# When must a pure solid appear? The element-potential test

**Premises and conventions.** Temperature $T$ and total pressure $p$ are fixed. The gas is ideal, and every solid is pure, with a molar Gibbs energy that does not depend on pressure. The standard pressure is $p^\circ$ = 100 kPa. Gas species $i$ has amount $n_i$, mole fraction $x_i=n_i/N$ with $N=\sum_i n_i$, and chemical potential

$$\mu_i=g_i+RT\ln\frac{x_i\,p}{p^\circ}.$$

For a solid $c$ the chemical potential is its molar Gibbs energy $g_c$.

Reactions conserve the amounts $b_j$ of certain building blocks $j$. These are the elements when every reaction among the species is open, and larger units when some reaction is blocked. One formula unit of species $i$ holds $a_{ij}$ blocks of kind $j$, and one formula unit of solid $c$ holds $a_{cj}$. Three further premises apply:

- The given $b_j$ can be met by a gas in which every species is present.
- The blocks cannot all be placed in solids, so a gas phase remains.
- The formula vectors of the gas species span all blocks.

## Problem 1: One potential per building block

No solid is admitted. Show that at the minimum of $G$ there are numbers $\lambda_j$ with $\mu_i=\sum_j a_{ij}\lambda_j$ for every gas species.

### Solution

The Gibbs energy is $G=\sum_i n_i\mu_i$. Its derivative with respect to $n_i$ contains $\mu_i$ and the terms from the changing mole fractions:

$$\sum_k n_k\frac{\partial\mu_k}{\partial n_i}=RT\sum_k n_k\left(\frac{\delta_{ki}}{n_k}-\frac1N\right)=RT(1-1)=0 .$$

Hence $\partial G/\partial n_i=\mu_i$.

Every species is present at the minimum. Suppose $n_k=0$ there, and mix in a small fraction $\varepsilon$ of a composition that has the same $b_j$ and contains every species. The term in $\varepsilon\ln\varepsilon$ has a slope that tends to $-\infty$ as $\varepsilon\to0$, while the other terms have finite slopes. $G$ would fall, which contradicts the minimum.

The amounts can therefore be varied in both directions. A variation $\nu_i$ is allowed if $\sum_i\nu_i a_{ij}=0$ for every $j$, and at the minimum each such variation must give $\sum_i\nu_i\mu_i=0$. The vector $\mu$ is thus orthogonal to everything that is orthogonal to the columns of $a$, so it is a combination of those columns:

$$\boxed{\mu_i=\sum_j a_{ij}\lambda_j}$$

Because the formula vectors span all blocks, the $\lambda_j$ are unique. They are called element potentials. Summing $n_i\mu_i$ gives the minimum value $G_0=\sum_j b_j\lambda_j$.

## Problem 2: Potentials of an H–N–Cl gas

A gas of H₂, N₂, NH₃ and HCl is in equilibrium with all reactions open. Find $\lambda_\mathrm{H}$, $\lambda_\mathrm{N}$ and $\lambda_\mathrm{Cl}$, and the combination that belongs to the formula NH₄Cl.

### Solution

Three species fix the three potentials:

$$2\lambda_\mathrm{H}=\mu_{\mathrm{H_2}},\qquad 2\lambda_\mathrm{N}=\mu_{\mathrm{N_2}},\qquad \lambda_\mathrm{H}+\lambda_\mathrm{Cl}=\mu_{\mathrm{HCl}} .$$

Therefore

$$\lambda_\mathrm{H}=\tfrac12\mu_{\mathrm{H_2}},\qquad \lambda_\mathrm{N}=\tfrac12\mu_{\mathrm{N_2}},\qquad \lambda_\mathrm{Cl}=\mu_{\mathrm{HCl}}-\tfrac12\mu_{\mathrm{H_2}} .$$

The fourth species gives the condition for ammonia equilibrium, $\mu_{\mathrm{NH_3}}=\lambda_\mathrm{N}+3\lambda_\mathrm{H}=\tfrac12\mu_{\mathrm{N_2}}+\tfrac32\mu_{\mathrm{H_2}}$.

For one N, four H and one Cl,

$$\lambda_\mathrm{N}+4\lambda_\mathrm{H}+\lambda_\mathrm{Cl}=\tfrac12\mu_{\mathrm{N_2}}+\tfrac32\mu_{\mathrm{H_2}}+\mu_{\mathrm{HCl}}=\mu_{\mathrm{NH_3}}+\mu_{\mathrm{HCl}} .$$

The value of the building blocks is the same whether nitrogen is taken from N₂ or from NH₃.

## Problem 3: The cost of a trace of solid

Starting from the gas equilibrium of Problem 1, an amount $\xi$ of solid $c$ is formed from the gas, with all $b_j$ held fixed. Find $dG/d\xi$ at $\xi=0$ and express its sign through a saturation ratio.

### Solution

The gas gives up the blocks that the solid takes in:

$$\sum_i a_{ij}n_i(\xi)=b_j-a_{cj}\xi .$$

Such a path exists for small $\xi$, since the formula vectors span all blocks and every gas species is present. Along it,

$$\frac{dG}{d\xi}=g_c+\sum_i\mu_i\frac{dn_i}{d\xi}
=g_c+\sum_j\lambda_j\sum_i a_{ij}\frac{dn_i}{d\xi}
=g_c-\sum_j a_{cj}\lambda_j .$$

The choice of the gas species that supply the solid has dropped out. Define

$$\boxed{S_c=\exp\frac{\sum_j a_{cj}\lambda_j-g_c}{RT}},\qquad\text{so that}\qquad \left.\frac{dG}{d\xi}\right|_{\xi=0}=-RT\ln S_c .$$

A trace of solid lowers $G$ if $S_c>1$ and raises it if $S_c<1$.

The energy zeros of the blocks do not matter. Shifting the zero of block $j$ by $\delta_j$ adds $\sum_j a_{cj}\delta_j$ to $g_c$ and $\delta_j$ to $\lambda_j$, and the two changes cancel in $S_c$.

For NH₄Cl, Problem 2 turns the definition into partial pressures $p_i=x_ip$:

$$S=\frac{p_{\mathrm{NH_3}}\,p_{\mathrm{HCl}}}{K\,(p^\circ)^2},\qquad K=\exp\frac{g_{\mathrm{NH_4Cl}}-g_{\mathrm{NH_3}}-g_{\mathrm{HCl}}}{RT}.$$

## Problem 4: From a trace to any amount

The slope at $\xi=0$ describes a trace. Show that it also decides about finite amounts: if $c$ is the one solid admitted, it is present in every equilibrium state if and only if $S_c>1$.

### Solution

Let $n_i$, $x_i$, $\mu_i$ and $\lambda_j$ belong to the equilibrium without the solid. Take any other state with the same $b_j$, with solid amount $n_c$ and gas amounts $n_i'$, whose sum is $N'$. Its Gibbs energy is

$$G'=n_cg_c+\sum_i n_i'\mu_i+RT\sum_i n_i'\ln\frac{x_i'}{x_i}.$$

The block balance turns the second term into $\sum_j\lambda_j(b_j-a_{cj}n_c)=G_0-n_c\sum_ja_{cj}\lambda_j$. Hence

$$G'-G_0=-n_cRT\ln S_c+RT\sum_i n_i'\ln\frac{x_i'}{x_i}.$$

The last sum is not negative. From $-\ln u\ge1-u$ with $u=x_i/x_i'$, summed over the species with $x_i'>0$,

$$\sum_i n_i'\ln\frac{x_i'}{x_i}\ \ge\ N'\sum_{x_i'>0}(x_i'-x_i)\ \ge\ N'(1-1)=0 .$$

This leaves the bound

$$G'\ge G_0-n_cRT\ln S_c .$$

- **$S_c<1$.** Every state with $n_c>0$ has $G'>G_0$. The solid is absent at equilibrium.
- **$S_c=1$.** No state lies below $G_0$. The state without solid is an equilibrium state, so the solid need not form.
- **$S_c>1$.** By Problem 3 some state with solid lies below $G_0$, while every state with $n_c=0$ has $G'\ge G_0$. A minimum exists, because $G$ is continuous and the allowed amounts form a closed and bounded set. The solid is present in every such minimum.

## Problem 5: Several candidate solids

(a) Extend the test to a system in which other pure solids $d$ may form.

(b) A model salt has two crystal forms, $\alpha$ and $\beta$, of the same formula. The assumed difference $g_\alpha-g_\beta$ is 2 kJ/mol. At 400 K a gas without either form has $S_\beta$ = 3. Which forms are present at equilibrium?

### Solution

**(a)** Let the reference state be the equilibrium in which every phase except $c$ is admitted. By the argument of Problem 1 all its gas species are present, and they fix the $\lambda_j$. Problem 3, applied to each other solid, gives

$$g_d\ge\sum_j a_{dj}\lambda_j,\qquad\text{with equality if } d \text{ is present.}$$

If the inequality failed, a trace of $d$ would lower $G$. If a solid that is present had the larger $g_d$, removing some of it would lower $G$. The equality gives $G_0=\sum_jb_j\lambda_j$ again.

In a state with amounts $n_d'$ of the other solids, the energy $\sum_d n_d'g_d$ is at least $\sum_d n_d'\sum_ja_{dj}\lambda_j$. The calculation of Problem 4 then goes through and yields the same bound, $G'\ge G_0-n_cRT\ln S_c$. The complete result is:

> Let $\lambda_j$ be the element potentials of the equilibrium in which all phases except solid $c$ are admitted. Solid $c$ must form if and only if
> $$S_c=\exp\frac{\sum_ja_{cj}\lambda_j-g_c}{RT}>1 .$$

**(b)** The formulas agree, so the two ratios differ by a fixed factor:

$$S_\alpha=S_\beta\exp\left(-\frac{g_\alpha-g_\beta}{RT}\right).$$

In the gas without either form, $S_\alpha$ = 1.64. Both ratios exceed one, yet this gas is not the reference state that the test requires for $\alpha$, because $\beta$ was left out.

Admit $\beta$. Since $S_\beta>1$, it forms, and its presence sets $\sum_ja_{\beta j}\lambda_j=g_\beta$. Now

$$S_\alpha=\exp\left(-\frac{g_\alpha-g_\beta}{RT}\right),$$

which is 0.548. This is below one, so $\alpha$ stays absent and $\beta$ is the form present. A ratio above one in a gas from which several solids were left out shows that this gas is not the equilibrium state. It does not show which of the solids remain.

## Problem 6: Nitride exhaust with all reactions open

A nitride reactor receives 4 mol of NH₃ per mole of SiH₂Cl₂. In the model all SiH₂Cl₂ is converted by

$$3\,\mathrm{SiH_2Cl_2}+4\,\mathrm{NH_3}\rightarrow\mathrm{Si_3N_4}+6\,\mathrm{HCl}+6\,\mathrm{H_2},$$

and the nitride stays in the reactor. The exhaust also carries 10 mol of N₂ per mole of SiH₂Cl₂. It reaches a line at 400 K and 200 Pa.

The model uses these assumed standard molar Gibbs energies at 400 K, counted from H₂, N₂ and Cl₂ gas in their standard states at the same temperature:

| Species | $g$ (kJ/mol), assumed |
|---|---|
| H₂, N₂ | 0 |
| NH₃ | −6 |
| HCl | −96 |
| NH₄Cl, solid | −164 |

The gas species are H₂, N₂, NH₃ and HCl, and NH₄Cl is the one solid admitted. Suppose first that ammonia can decompose freely in the line. Must NH₄Cl form?

### Solution

All amounts are per mole of SiH₂Cl₂ fed. The reaction consumes $4/3$ mol of NH₃ and releases 2 mol each of HCl and H₂. The gas entering the line thus contains

| NH₃ | HCl | H₂ | N₂ | Total $N_0$ |
|---|---|---|---|---|
| 2.67 | 2 | 2 | 10 | 16.7 |

Write $A$ for the entering amount of NH₃, $C=2$ mol for that of HCl, and $z$ for the amount of NH₃ left after decomposition into N₂ and H₂. Then, in moles,

$$n_{\mathrm{N_2}}=n_{\mathrm{N_2}}^{0}+\tfrac12(A-z),\qquad n_{\mathrm{H_2}}=2+\tfrac32(A-z),\qquad N=N_0+A-z ,$$

where $n_{\mathrm{N_2}}^{0}$ is the entering amount of N₂. The ammonia condition of Problem 2 becomes

$$\frac{z}{N}=\exp\left(-\frac{g_{\mathrm{NH_3}}}{RT}\right)\frac{p}{p^\circ}\,x_{\mathrm{N_2}}^{1/2}\,x_{\mathrm{H_2}}^{3/2}.$$

Its numerical root is $z$ = 0.0308 mol. The formulas of Problem 2 give the element potentials:

| $\lambda_\mathrm{H}$ (kJ/mol) | $\lambda_\mathrm{N}$ (kJ/mol) | $\lambda_\mathrm{Cl}$ (kJ/mol) |
|---|---|---|
| −12.29 | −11.22 | −111.9 |

The blocks of one formula unit are worth $\lambda_\mathrm{N}+4\lambda_\mathrm{H}+\lambda_\mathrm{Cl}$ = −172.3 kJ/mol. This is below the −164 kJ/mol of the solid, and the saturation ratio is

$S$ = 0.0824.

It is less than one. With all reactions open, NH₄Cl does not form in this model exhaust.

## Problem 7: Onset of NH₄Cl when ammonia stays intact

Now suppose that ammonia neither decomposes nor forms in the line, while NH₃ and HCl can still combine to NH₄Cl. All other data are those of Problem 6.

(a) Must NH₄Cl form at 200 Pa, and at what pressure is its onset?

(b) How much forms at equilibrium?

(c) How much N₂ must the exhaust carry to suppress it at 200 Pa?

### Solution

**(a)** Blocking the decomposition changes the conserved quantities. The building blocks are now the units H₂, N₂, NH₃ and HCl, and each gas species consists of one unit of its own kind. Problem 1 then gives $\lambda_j=\mu_j$ for each unit. One formula unit of the solid takes one NH₃ and one HCl, so

$$S=\exp\frac{\mu_{\mathrm{NH_3}}+\mu_{\mathrm{HCl}}-g_{\mathrm{NH_4Cl}}}{RT}=\frac{AC}{N_0^2K}\left(\frac{p}{p^\circ}\right)^2 .$$

The assumed energies give $K$ = 8.01 × 10⁻⁹, and at 200 Pa

$S$ = 9.58.

This exceeds one, so NH₄Cl must form. Setting $S=1$ gives the onset pressure for this gas composition:

$$\boxed{p_\mathrm{on}=p^\circ N_0\sqrt{\frac{K}{AC}}}$$

Its value is 64.6 Pa. At 400 K the solid is absent below this pressure and must be present above it.

The atoms, the temperature and the pressure are those of Problem 6, and the verdict is the opposite one. The difference lies in the ammonia: 2.67 mol per mole of SiH₂Cl₂ here, against 0.0308 mol there. The list of conserved blocks is therefore part of the input to the test.

The curve for intact ammonia reaches $S=1$ at a lower pressure than the curve for all reactions open. Plotted is the saturation ratio of NH₄Cl against the line pressure at 400 K, for a feed of 4 mol of NH₃ and 10 mol of N₂ per mole of SiH₂Cl₂. At the marked pressure of Problem 6 the two curves lie on opposite sides of $S=1$.

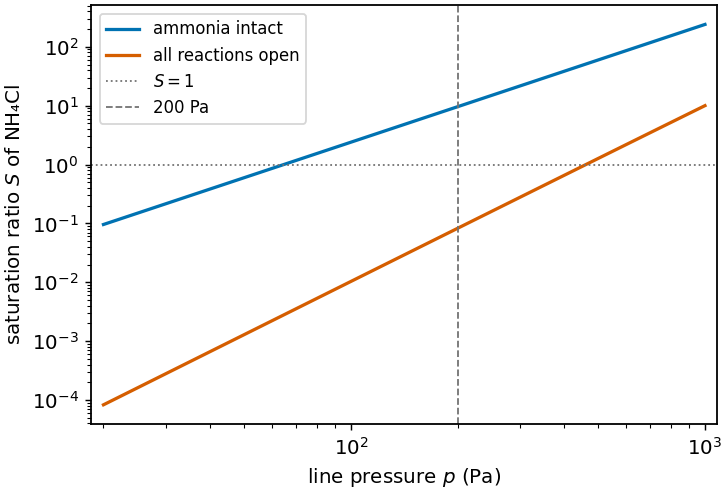

**(b)** When $\xi$ mol of solid has formed, the gas has lost $\xi$ mol each of NH₃ and HCl. Equilibrium with the solid requires $S=1$ in the remaining gas:

$$(A-\xi)(C-\xi)=\kappa\,(N_0-2\xi)^2,\qquad \kappa=K\left(\frac{p^\circ}{p}\right)^2 .$$

Expanded, this reads

$$(1-4\kappa)\,\xi^2-(A+C-4\kappa N_0)\,\xi+(AC-\kappa N_0^2)=0 .$$

Here $\kappa$ = 0.00200, which is below $1/4$, so the leading coefficient is positive. At $\xi=0$ the left side is positive because $S>1$. At $\xi=C$, where the HCl is used up, it equals $-\kappa(N_0-2C)^2$ and is negative. One root therefore lies between 0 and $C$, and the other lies above $C$, where the amount of HCl would be negative. The smaller root applies:

$$\xi=\frac{A+C-4\kappa N_0-\sqrt{(A+C-4\kappa N_0)^2-4(1-4\kappa)(AC-\kappa N_0^2)}}{2(1-4\kappa)} .$$

The result is 1.65 mol of NH₄Cl per mole of SiH₂Cl₂ fed. The solid binds 82.4 % of the HCl that enters the line.

**(c)** At fixed pressure, added N₂ acts through the total amount $N_0$, and $S$ falls as $1/N_0^2$. The limit $S=1$ is reached at

$$N_0=\frac{p}{p^\circ}\sqrt{\frac{AC}{K}} .$$

Subtracting the NH₃, HCl and H₂ leaves 44.9 mol of N₂ per mole of SiH₂Cl₂, in place of the original 10 mol. With at least this much N₂ at 200 Pa and 400 K, $S\le1$ and the model exhaust need not deposit NH₄Cl.

These numbers belong to the model with its assumed Gibbs energies. For other values of $g$, the same formulas give the onset pressure, the deposit and the required dilution.